**SPS/MPS on gold: which knob moves the monomer?**

I hold an SPS solution at potential $E$ on an inert gold electrode and let

$$\mathrm{SPS + 2H^+ + 2e^- \rightleftharpoons 2\,MPS}$$

reach equilibrium throughout the solution. MPS means the protonated thiol. I assume ideal activities, no adsorption and no other reactions. Let $s$, $h$ and $m$ be the concentrations of SPS, H⁺ and MPS divided by 1 mol/L. $E$ and $E^0$ are quoted against the standard hydrogen electrode (SHE). The Nernst equation is

$$E=E^0+\frac{RT}{2F}\ln\frac{s\,h^2}{m^2},$$

so

$$m=h\,s^{1/2}\,e^{-F(E-E^0)/RT}.$$

The two electrons cancel against the square on $m$, which leaves $F$, not $2F$, in the exponent. At 298.15 K, $m$ changes tenfold per 59.2 mV.

**Starting point.** $E=$ 0.30 V, pH 1, [SPS] = 50 µmol/L, and an assumed $E^0=$ 0.10 V. The model gives [MPS] = 0.294 µmol/L.

**Question.** How does [MPS] respond if I change one condition at a time?

1. Lower $E$ by 180 mV, with [SPS] held by replenishment.
2. Quadruple the held [SPS].
3. Raise the pH to 2, with $E$ fixed against SHE.
4. Raise the pH to 2, with $E$ fixed against a reversible hydrogen electrode (RHE) in the same solution.
5. Repeat change 1 in a closed vessel, where SPS is not replenished.

**Reasoning first**

1. A lower potential favours reduction, so MPS rises, and exponentially.
2. One SPS makes two MPS, so $m^2\propto s$. Four times the SPS gives twice the MPS.
3. Each MPS formed takes up one proton. A tenfold drop in $h$ cuts MPS tenfold.
4. With H₂ at standard pressure, the RHE lies at $-(RT\ln 10/F)\,\mathrm{pH}$ against SHE. One pH unit up therefore drags my electrode down by 59.2 mV. That tenfold gain cancels the tenfold loss in change 3, so I predict no change.
5. MPS still rises, but it consumes SPS, and the smaller $s^{1/2}$ holds it back. The factor must be smaller than in change 1.

**Calculation**

For the closed vessel I write $K=h\,e^{-F(E-E^0)/RT}$ and conserve sulfur, $s+m/2=s_T$, with $s_T$ equal to the starting SPS value above. Then $m^2=K^2(s_T-m/2)$, whose positive root is

$$m=\frac{4s_T}{1+\sqrt{1+16\,s_T/K^2}}.$$

As $K\to\infty$ this tends to $2s_T$: all SPS has been split.

The plot below shows [MPS] against $E$ at pH 1, with SPS either held at 50 µmol/L or starting from that value in a closed vessel. Near the starting potential the two curves coincide. Towards lower $E$ the held case keeps rising exponentially, a straight line on the logarithmic axis, while the closed vessel levels off towards 100 µmol/L.

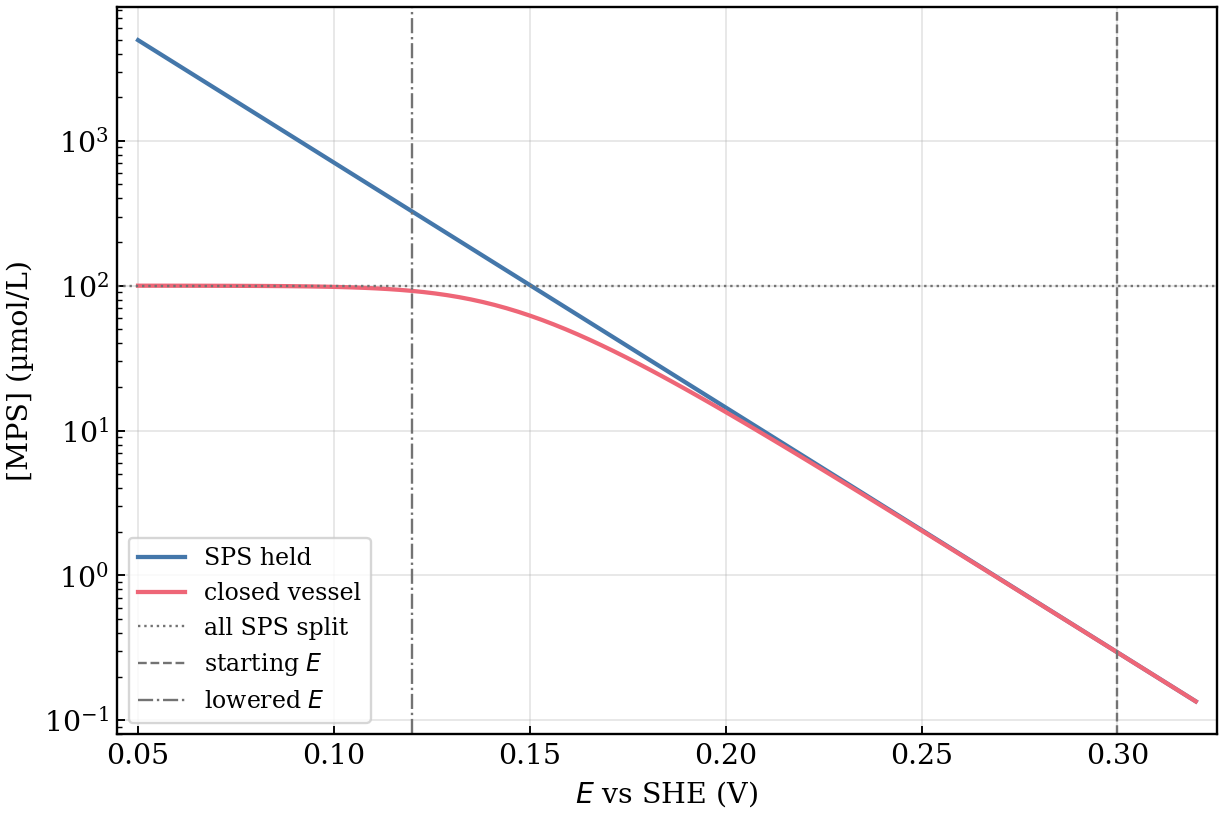

| Change | [MPS] after, µmol/L | Factor |
|---|---|---|
| 1. Lower $E$, SPS held | 325 | 1100 |
| 2. SPS × 4 | 0.589 | 2 |
| 3. Higher pH, SHE | 0.0294 | 0.100 |
| 4. Higher pH, RHE | 0.294 | 1 |
| 5. Lower $E$, closed | 92.0 | 313 |

The factor in row 5 is taken relative to the closed vessel at the original potential.

All five predictions hold. Rows 1 and 5 share the same potential step, yet row 1 exceeds the 100 µmol/L that the closed vessel could yield if every SPS were split. The surplus comes from replenishment. So before I apply the exponential law to a potential step, I have to ask whether $s$ is held; and before I predict a pH effect, I have to ask which reference electrode fixes $E$.